Dear colleague,

A thin low-permittivity layer in series with your PZT disc takes half of the hydrostatic charge response once its thickness reaches $t_1\varepsilon_2/\varepsilon_1$. If the layer can slide on the disc, the open-circuit voltage does not change at all. Both statements follow from the scaling below, which also shows what a parallel arrangement does instead.

I take a laterally free PZT disc, patterned and released from a memory-capacitor stack, with a passive oxide between it and one electrode. Axis 3 is the poling axis and the electrode normal, tension is positive, and the response is linear and quasi-static:
\begin{equation}
S=s^{E}T+dE,\qquad D=dT+\varepsilon^{T}E .
\end{equation}
Index 1 marks PZT and index 2 the passive phase, with volume fractions $v_1+v_2=1$. All $\varepsilon$ are 33 components at constant stress, and $s_i$ is $s_{33}^{E}$ of phase $i$. For PZT, $d_1$ stands for $d_{33}$, $d_\perp$ for $d_{31}=d_{32}$, and $d_{h1}=d_1+2d_\perp$. A bar marks the composite. Under pressure $p$ all three normal stresses equal $-p$, and the figure of merit is
\begin{equation}
\bar F=\bar d_h\bar g_h=\frac{(\bar d_{33}+2\bar d_{31})^2}{\bar\varepsilon},\qquad \bar g_h=\frac{\bar d_h}{\bar\varepsilon}.
\end{equation}
The electrical energy available per volume is $D^2/2\bar\varepsilon=\bar F p^2/2$.

\textbf{Series layers.} Let both layers be active for a moment, with $d_{33}$ values $d_1$ and $d_2$ and no lateral stress. They share $T_3$ and $D_3$, and a short circuit requires $v_1E_1+v_2E_2=0$. Inserting $E_i=(D-d_iT)/\varepsilon_i$ gives
\begin{equation}
\bar d_{33}=\frac{v_1d_1\varepsilon_2+v_2d_2\varepsilon_1}{v_1\varepsilon_2+v_2\varepsilon_1}.
\end{equation}
Now set $d_2=0$ and let the layers slide on each other. The stress in each layer is then the applied hydrostatic stress, and the same elimination holds with $d_{h1}$ in place of $d_1$.

Dimensional analysis predicts the form of the answer. By linearity $\bar d_h/d_{h1}$ is a pure number. The passive layer enters the short-circuit problem through its capacitance per area $\varepsilon_2/t_2$ alone, which has to be compared with $\varepsilon_1/t_1$. So one group governs the charge:
\begin{equation}
x=r\tau,\qquad r=\frac{\varepsilon_1}{\varepsilon_2},\qquad \tau=\frac{t_2}{t_1}=\frac{v_2}{v_1}.
\end{equation}
With $1/\bar\varepsilon=v_1/\varepsilon_1+v_2/\varepsilon_2$ the elimination gives
\begin{equation}
\frac{\bar d_h}{d_{h1}}=\frac{1}{1+x},\qquad
\frac{\bar g_h}{g_{h1}}=\frac{1}{1+\tau},\qquad
\frac{\bar F}{F_1}=\frac{1}{(1+\tau)(1+r\tau)} .
\label{slip}
\end{equation}
The open-circuit voltage has magnitude $\bar g_h p(t_1+t_2)=g_{h1}pt_1$, in which $t_2$ has cancelled: at $D=0$ the passive layer carries no field.

For $r\gg1$ there are two crossovers, at $\tau=1/r$ and at $\tau=1$, and three regimes:
\begin{equation}
\frac{\bar F}{F_1}\simeq
\begin{cases}
1-(1+r)\tau, & \tau\ll 1/r,\\[2pt]
\dfrac{1}{r\tau}\left(1-\dfrac{1}{r\tau}-\tau\right), & 1/r\ll\tau\ll1,\\[6pt]
\dfrac{1}{r\tau^{2}}\left(1-\dfrac{1+1/r}{\tau}\right), & \tau\gg1 .
\end{cases}
\end{equation}
The logarithmic slope passes from 0 through $-1$ to $-2$. The first crossover is electrical. The second is dilution by inactive volume, and it drops out of the energy per electrode area, $\bar F(t_1+t_2)p^2/2=F_1t_1p^2/[2(1+x)]$. For $r<1$ the two crossovers change places.

\textbf{Bonding.} A bonded oxide shares the in-plane strain of the disc, and the in-plane stresses then differ. Define for each layer $a=s_{11}+s_{12}$ and $b=a+s_{13}$, and treat strain and stress as uniform within each layer. If the in-plane stress in PZT is $T+y$, force balance makes it $T-y/\tau$ in the oxide. Equal in-plane strain requires
\begin{equation}
a_1y+b_1T+d_\perp E_1=-\frac{a_2y}{\tau}+b_2T .
\end{equation}
Solving for $y$ and inserting it into $D=d_{h1}T+2d_\perp y+\varepsilon_1E_1$ leaves the sliding form with two changed constants:
\begin{equation}
d'=d_{h1}+\frac{2d_\perp\tau(b_2-b_1)}{a_2+\tau a_1},\qquad
\varepsilon'=\varepsilon_1-\frac{2d_\perp^{2}\tau}{a_2+\tau a_1},
\end{equation}
\begin{equation}
\bar d_h=\frac{d'}{1+\tau\varepsilon'/\varepsilon_2},\qquad
\bar g_h=\frac{d'}{(1+\tau)\varepsilon'} .
\label{bond}
\end{equation}
At fixed $x$ and small $\tau$ the leading correction is
\begin{equation}
\bar d_h\simeq\frac{d_{h1}}{1+x}\left[1+\tau\left(\frac{2d_\perp}{d_{h1}}\,\frac{b_2-b_1}{a_2}+\frac{x}{1+x}\,\frac{2d_\perp^{2}}{\varepsilon_1a_2}\right)\right].
\label{bondlead}
\end{equation}
Bonding thus enters at order $\tau$, without the factor $r$. Its first term carries $2d_\perp/d_{h1}$, which grows as $d_1$ and $2d_\perp$ approach cancellation.

\textbf{Numbers for the disc.} All material and geometric parameters here are assumed, so the results belong to the model. The disc is 1000 nm thick, with relative permittivity 1500, $d_1=$ 350 pm/V and $d_\perp=$ −150 pm/V. Its compliances $s_{11},s_{12},s_{13},s_{33}$ are 0.016, −0.005, −0.008 and 0.019 GPa$^{-1}$. The oxide is isotropic, with relative permittivity 5, Young's modulus 70 GPa and Poisson ratio 0.2. The bare disc then has $d_{h1}=$ 50.0 pm/V and $F_1=$ 0.188 pm\,m/N, a unit equal to TPa$^{-1}$. The electrical crossover lies at $t_2=$ 3.33 nm. Equation (\ref{bond}) gives, for three assumed layer thicknesses:

\begin{center}
\begin{tabular}{ccccc}
$t_2$ (nm) & $x$ & $\bar d_h$ (pm/V) & $\bar g_h$ (mV\,m/N) & $\bar F/F_1$\\
\hline
0.5 & 0.150 & 43.4 & 3.76 & 0.867\\
5 & 1.50 & 19.7 & 3.70 & 0.387\\
50 & 15.0 & 2.73 & 3.13 & 0.0453
\end{tabular}
\end{center}

For the 5 nm layer, bonding changes $\bar d_h$ by −1.37 \% relative to the sliding result, and the leading correction (\ref{bondlead}) gives −1.37 \%. The electrical loss is far larger: the sliding layer alone reduces $\bar d_h$ by 60.0 \%.

\textbf{Parallel phases.} Suppose instead that the same PZT forms pillars along axis 3 in a passive matrix, between rigid electrodes. Both phases share $S_3$ and $E_3$. I take the lateral stresses to be equal in the two phases, and all fields to be uniform within each phase. With two active phases, zero mean axial stress requires $\sum_i v_i(S-d_iE)/s_i=0$, hence
\begin{equation}
\bar d_{33}=\frac{v_1d_1s_2+v_2d_2s_1}{v_1s_2+v_2s_1}.
\end{equation}
The phases pull on each other even when the composite as a whole is free. Adding this internal stress to $D$ gives
\begin{equation}
\bar\varepsilon=v_1\varepsilon_1+v_2\varepsilon_2-\frac{v_1v_2(d_1-d_2)^2}{v_1s_2+v_2s_1}.
\end{equation}
Now set $d_2=0$ and take an isotropic matrix with Poisson ratio $\nu$, so that its $s_{13}$ is $-\nu s_2$. The dimensionless groups are $v=v_1$ and
\begin{equation}
\sigma=\frac{s_1}{s_2},\quad m=\frac{s_{13}}{s_1},\quad k^2=\frac{d_1^2}{s_1\varepsilon_1},\quad \frac{d_\perp}{d_1},\quad \nu,\quad \frac1r ,
\end{equation}
where $s_{13}$ is that of PZT. The internal axial stress also strains both phases sideways, and averaging the lateral strain gives
\begin{equation}
\bar d_{31}=v\,d_\perp-\frac{v(1-v)(\nu+m\sigma)}{v+(1-v)\sigma}\,d_1 .
\end{equation}

\emph{Soft matrix, $\sigma\to0$ at fixed $v$.} Here $\bar d_{33}\to d_1$ and $\bar\varepsilon\to v\varepsilon_1+(1-v)\varepsilon_2$, while $\bar d_{31}\to v d_\perp-(1-v)\nu d_1$. The transverse coefficient is proportional to $v$ if $\nu=0$. The hydrostatic coefficient with its leading correction is
\begin{equation}
\bar d_h\simeq v\,d_{h1}+(1-v)(1-2\nu)d_1-(1-v)\sigma d_1\left[\frac{1-2\nu(1-v)}{v}+2m\right].
\end{equation}
At $\nu=1/2$ the second term vanishes and $\bar d_h\to v\,d_{h1}$, so an incompressible soft matrix brings no gain in $\bar d_h$.

\emph{Stiff matrix, $\sigma\to\infty$.} Now $\bar d_{33}\simeq d_1v/[(1-v)\sigma]$, and the PZT is clamped along its axis: $\bar\varepsilon\to v\varepsilon_1(1-k^2)+(1-v)\varepsilon_2$.

\emph{Nearly full density, $1-v\ll1$.} To first order in $1-v$,
\begin{equation}
\bar d_h\simeq d_{h1}-(1-v)\left[2d_\perp+\left(2\nu+\sigma(1+2m)\right)d_1\right].
\end{equation}
Replacing a little PZT by matrix raises $\bar d_h$ when the bracket is negative.

\emph{Dilute pillars, $v\ll1$ and $\sigma\ll1$.} Let $\nu<1/2$ be fixed and let $1/r\ll\sigma$. The elastic crossover lies at $v\sim\sigma$ and the dielectric one at $v\sim1/r$. For $1/r\ll v\ll1$,
\begin{equation}
\bar F\simeq(1-2\nu)^2\,\frac{d_1^2}{\varepsilon_1}\,\frac{v}{(v+\sigma)\left[v+\sigma(1-k^2)\right]} .
\end{equation}
This grows as $v$ below $\sigma$ and falls as $1/v$ above it. Setting the derivative to zero gives
\begin{equation}
v^*=\sigma\sqrt{1-k^2},\qquad
F^*=\frac{(1-2\nu)^2d_1^2}{\varepsilon_1\sigma\left(1+\sqrt{1-k^2}\right)^2}.
\label{peak}
\end{equation}
At the peak, then, $F^*$ scales as the matrix compliance $s_2$.

For numbers I assume a matrix with Young's modulus 3 GPa, Poisson ratio 0.3 and the oxide's relative permittivity, so that $\sigma=$ 0.0570 and $k^2=$ 0.485. Equation (\ref{peak}) puts the peak at $v^*=$ 0.0409 with $F^*=$ 8.78 pm\,m/N. Maximising $\bar F$ with the full $\bar d_{33}$, $\bar d_{31}$ and $\bar\varepsilon$ gives $v=$ 0.0466 and $\bar F=$ 7.84 pm\,m/N, which is 41.6 times $F_1$.

The dilute-pillar form of $\bar F$ is compared below with the full result as the PZT fraction $v$ varies, for the same PZT and a matrix with Young's modulus 3 GPa, Poisson ratio 0.3 and relative permittivity 5. The two stay close around the maximum, but the dilute form runs too high on both sides: at small $v$ it omits the permittivity of the matrix, and towards $v=1$ only the full curve comes down to $F_1$.

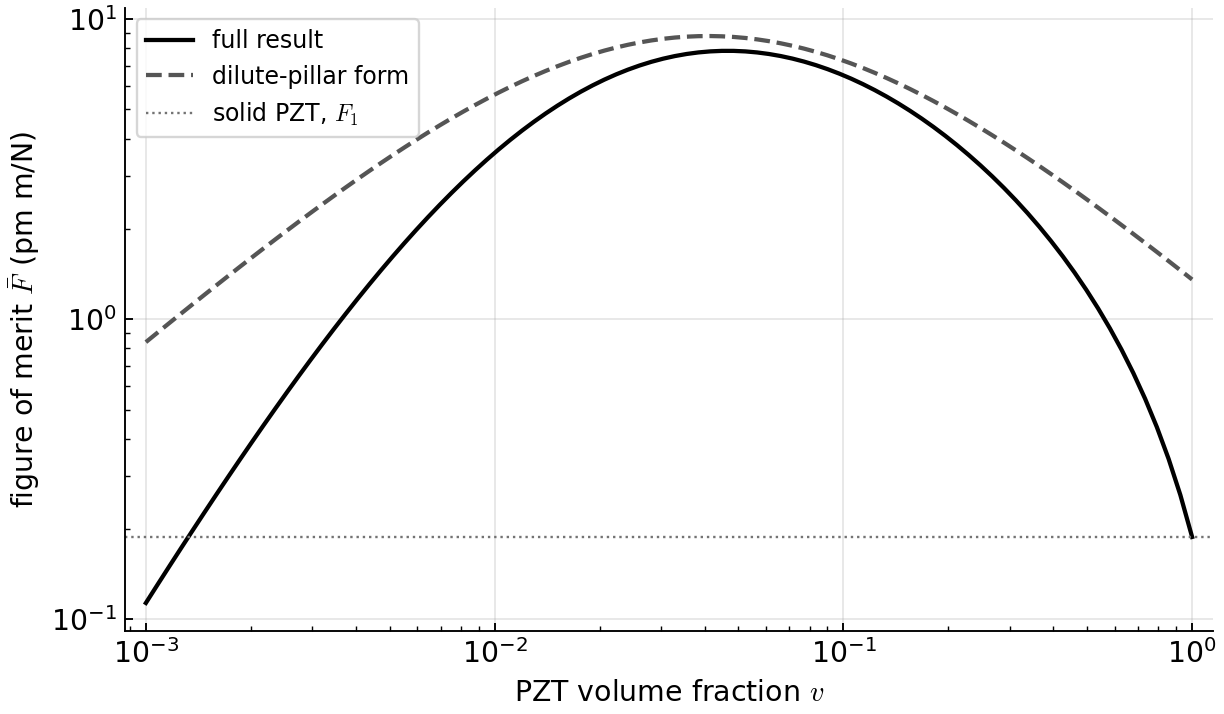

\textbf{Both together.} Put the thin oxide in series with this optimised composite, separated from it by a rigid floating electrode of negligible thickness, and let it slide. The electrode makes the composite act as one layer, so (\ref{slip}) applies with $\bar\varepsilon$ in place of $\varepsilon_1$. At equal disc thickness the electrical crossover moves from 3.33 nm to $t_1\varepsilon_2/\bar\varepsilon=$ 88.7 nm. A 5 nm layer then leaves 94.2 \% of the composite's figure of merit, against 39.8 \% for the solid disc with the same sliding layer. The lower permittivity that raises $\bar F$ also makes the disc less sensitive to the series layer, by the same factor $\varepsilon_1/\bar\varepsilon$ in the tolerated thickness.